## Axial field of a diffusion-controlled positive column

A long positive column burns in argon, used as a process gas, in a tube of radius $R$ = 1 cm at pressure $p$ = 1 Torr and gas temperature $\Theta_g$ = 300 K. The axial field $E$ that sustains it follows from two balances. One counts electron–ion pairs and fixes the electron temperature. The other counts electron energy and fixes the field.

### Model and conventions

The column is steady, quasineutral and uniform along its axis. The electrons are Maxwellian apart from a small drift, with a temperature uniform over the cross-section. In the equations $T_e$ and $T_g$ are temperatures in volts, $k\Theta/e$, and the ions have the gas temperature. Energies per pair are also divided by $e$ and stated in volts.

The gas density is $N=p/(k\Theta_g)$ = 3.22 × 10²² m⁻³. Electrons ionise and excite ground-state atoms at the frequencies

$$\nu_{iz}=NK_{iz}e^{-V_{iz}/T_e},\qquad \nu_{ex}=NK_{ex}e^{-V_{ex}/T_e}.$$

Radiation carries the excitation energy out of the column. Elastic collisions occur at the velocity-independent frequency $\nu_m=NK_m$ and alone set the electron mobility $\mu_e=e/(m\nu_m)$. The atomic mass is $M$ = 40 amu. The other parameters are assumed, so the numerical results belong to the model:

| Assumed parameter | Value |
|---|---|
| Ionisation energy $V_{iz}$ | 16 V |
| Energy $V_{ex}$ of one lumped excited level | 12 V |
| Ionisation prefactor $K_{iz}$ | 5 × 10⁻¹⁴ m³/s |
| Excitation prefactor $K_{ex}$ | 4 × 10⁻¹⁴ m³/s |
| Elastic rate coefficient $K_m$ | 10⁻¹³ m³/s |
| Ion mobility $\mu_i$ at this gas density | 0.1 m²/(V s) |
| Mean potential drop $V_w$ from an electron's place of creation to the wall | 10 V |

### The pair balance

With radial field $E_r$, the radial fluxes of electrons and ions are

$$\Gamma_e=-D_e\frac{dn}{dr}-\mu_e nE_r,\qquad \Gamma_i=-D_i\frac{dn}{dr}+\mu_i nE_r.$$

An insulating wall draws no net current, so the two fluxes are equal. Eliminating $E_r$ gives $\Gamma=-D_a\,dn/dr$. With the Einstein relations $D_e=\mu_eT_e$ and $D_i=\mu_iT_g$,

$$D_a=\frac{\mu_iD_e+\mu_eD_i}{\mu_i+\mu_e}=\frac{\mu_i\mu_e}{\mu_i+\mu_e}\,(T_e+T_g).$$

Volume ionisation replaces the pairs lost by diffusion:

$$\frac{1}{r}\frac{d}{dr}\left(r\frac{dn}{dr}\right)+\frac{\nu_{iz}}{D_a}\,n=0.$$

The solution regular on the axis is $n=n_0J_0(r\sqrt{\nu_{iz}/D_a})$. The thin wall sheath is replaced by the condition $n(R)=0$. Since the density is positive inside the tube, the argument at $r=R$ must be the first zero of $J_0$, $j$ = 2.405. Hence

$$\nu_{iz}(T_e)=D_a(T_e)\left(\frac{j}{R}\right)^2. \tag{1}$$

Equation (1) contains neither $E$ nor $n_0$. Its solution in the model is $T_e$ = 1.31 V, with $D_a$ = 0.133 m²/s and $\nu_{iz}$ = 7690 s⁻¹. The electron mobility is $\mu_e$ = 54.6 m²/(V s).

### A wrong attempt

**The following energy balance and the field obtained from it are wrong.**

The axial field delivers the power $e\mu_eE^2$ to each electron. Each electron produces $\nu_{iz}$ new pairs per unit time, and a pair costs the ionisation energy. Therefore

$$\mu_eE^2=\nu_{iz}V_{iz}. \tag{2, wrong}$$

Substitution of equation (1) gives

$$E_{\text{wrong}}=\frac{j}{R}\sqrt{\frac{D_aV_{iz}}{\mu_e}}, \tag{3, wrong}$$

and the field comes out as 0.474 V/cm.

### The symptom

The electron temperature is already fixed by equation (1), so the excitation rate at that temperature is fixed too. It can be compared with the power that the field of equation (3) supplies. Both quantities are given per electron and divided by $e$:

- power supplied, $\mu_eE_{\text{wrong}}^2$: 1.23 × 10⁵ V/s;
- power spent on excitation, $\nu_{ex}V_{ex}$: 1.58 × 10⁶ V/s.

Excitation alone takes more than the field supplies. The proposed steady state therefore does not conserve energy.

The deficit also shows what would follow. Ionisation uses up the whole supply, so excitation has to draw on the thermal energy $\tfrac32T_e$. At the initial excitation rate that store would last 1.24 × 10⁻⁶ s, which is shorter than the mean pair lifetime $1/\nu_{iz}$ = 1.30 × 10⁻⁴ s. The electrons cool, and

$$\frac{d}{dT_e}\ln\frac{\nu_{iz}}{D_a}=\frac{V_{iz}}{T_e^2}-\frac{1}{T_e+T_g}>0\qquad (T_e<V_{iz})$$

shows that ionisation then falls below the wall loss. The column cannot be sustained at the field of equation (3).

### The faulty line

The fault is equation (2). Its left side is all the power that an electron receives from the axial field. Its right side is one part of the power that the electron loses. The factor $\nu_{iz}$ correctly counts new pairs, but $V_{iz}$ is not the energy spent for each of them. Between two ionisations an electron makes on average $\nu_{ex}/\nu_{iz}$ = 17.1 exciting collisions, besides its elastic collisions, and every pair finally carries energy to the wall.

Equation (1) is unaffected. The repair changes the energy per pair and leaves $T_e$, $D_a$ and $\mu_e$ as they were.

### The mended derivation

Let $\mathcal E_T$ be the total energy, in volts, that the electrons lose per pair created. It has four parts.

**Ionisation.** Each pair costs $V_{iz}$.

**Excitation.** There are $\nu_{ex}/\nu_{iz}$ excitations per pair, which cost $V_{ex}\nu_{ex}/\nu_{iz}$.

**Elastic collisions.** Take an electron of velocity $\mathbf v$ and an atom of velocity $\mathbf u$. Isotropic scattering in the centre-of-mass frame transfers on average the energy

$$\frac{mM}{(m+M)^2}\left\langle m v^2-M u^2\right\rangle$$

to the atom, since the terms in $\mathbf v\cdot\mathbf u$ average to zero. For Maxwellian populations the bracket is $3e(T_e-T_g)$. To first order in $m/M$ the loss per collision is $3(m/M)(T_e-T_g)$ in volts, and the loss per pair is this value times $\nu_m/\nu_{iz}$.

**Wall.** An electron does the mean work $V_w$ against the radial field and the sheath before it reaches the wall. It arrives there with residual kinetic energy. The flux-weighted mean is $T_e$ for the motion normal to the wall and $T_e$ for the two transverse directions together, hence $2T_e$. Because the radial fluxes of electrons and ions are equal, the work $V_w$ reappears as energy given to the ion by the same field. It must not be added a second time as an ion loss.

The sum is

$$\mathcal E_T=V_{iz}+\frac{\nu_{ex}}{\nu_{iz}}V_{ex}+\frac{3m}{M}\frac{\nu_m}{\nu_{iz}}(T_e-T_g)+2T_e+V_w. \tag{4}$$

The steady field is curl-free and the column is uniform along its axis, so $E$ is the same at every radius. Integrated over the cross-section $A$, the electron energy balance reads

$$e\mu_eE^2\int n\,dA=e\,\mathcal E_T\,\nu_{iz}\int n\,dA .$$

The integral cancels, which leaves $\mu_eE^2=\nu_{iz}\mathcal E_T$. With equation (1),

$$\boxed{E=\frac{j}{R}\sqrt{\frac{D_a\,\mathcal E_T}{\mu_e}}} \tag{5}$$

In the model $\mathcal E_T$ = 256 V and $E$ = 1.90 V/cm.

### The size of the error

The table adds the losses one after another. The last column is the field that equation (5) would give if the sum stopped at that row.

| Loss | Cost per pair (V) | Share of $\mathcal E_T$ (%) | Field from the sum so far (V/cm) |
|---|---|---|---|
| Ionisation | 16 | 6.25 | 0.474 |
| Excitation | 205 | 80.2 | 1.76 |
| Elastic collisions | 22.1 | 8.61 | 1.85 |
| Wall | 12.6 | 4.93 | 1.90 |

Excitation costs more than the other three losses together. The ratio of the wrong field to the mended one is

$$\frac{E_{\text{wrong}}}{E}=\sqrt{\frac{V_{iz}}{\mathcal E_T}},$$

which equals 0.250. The wrong field is too low by 75.0 per cent. The power per electron goes as $E^2$, so the wrong balance supplies 6.25 per cent of what the electrons lose.

The tube radius $R$ is varied in the plot of both fields, at $p$ = 1 Torr and $\Theta_g$ = 300 K, with the assumed parameters held fixed and equation (1) solved anew at each radius. Both fields fall as the tube widens, and the wrong field lies well below the mended one over the whole range.

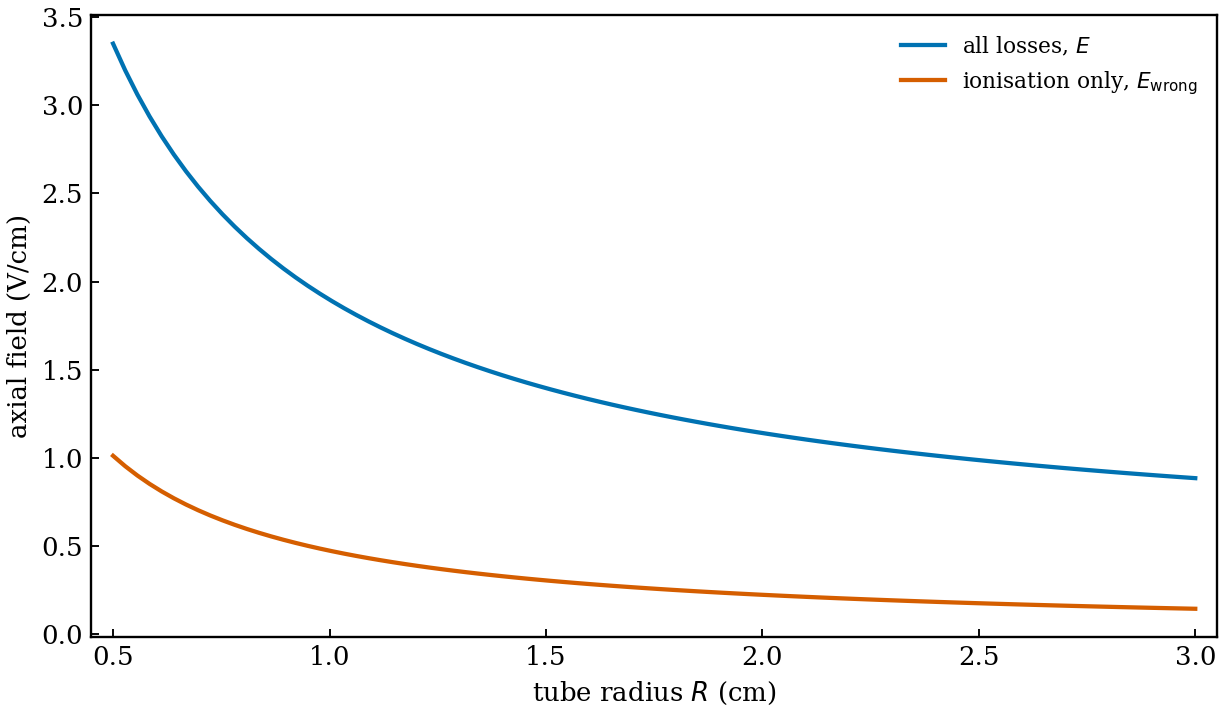

The error passes on to the density inferred from a discharge current. Electrons and ions drift in opposite directions and their currents add:

$$I=e(\mu_e+\mu_i)E\int n\,dA=2\pi R^2e(\mu_e+\mu_i)E\,n_0\,\frac{J_1(j)}{j}. \tag{6}$$

For a current of 50 mA the mended field gives an axial density $n_0$ = 2.21 × 10¹⁷ m⁻³. The wrong field gives 8.86 × 10¹⁷ m⁻³, too high by the factor $E/E_{\text{wrong}}$ = 4.00. The electrical power per unit length, $IE$, is 94.9 mW/cm with the mended field and 23.7 mW/cm with the wrong one.

### Dependence on current

Equation (5) contains no $n_0$. At fixed $R$, gas density and gas temperature, equation (1) fixes $T_e$, and with it $D_a$ and every frequency in equation (4). With $V_w$ also fixed, $\mathcal E_T$ is the same at every current, and so is $E$. By equation (6) a larger current is then carried by a proportionally larger density at the same axial field. This conclusion rests on ionisation and excitation from the ground state at rates proportional to $n$, and on a gas temperature that does not change with the current.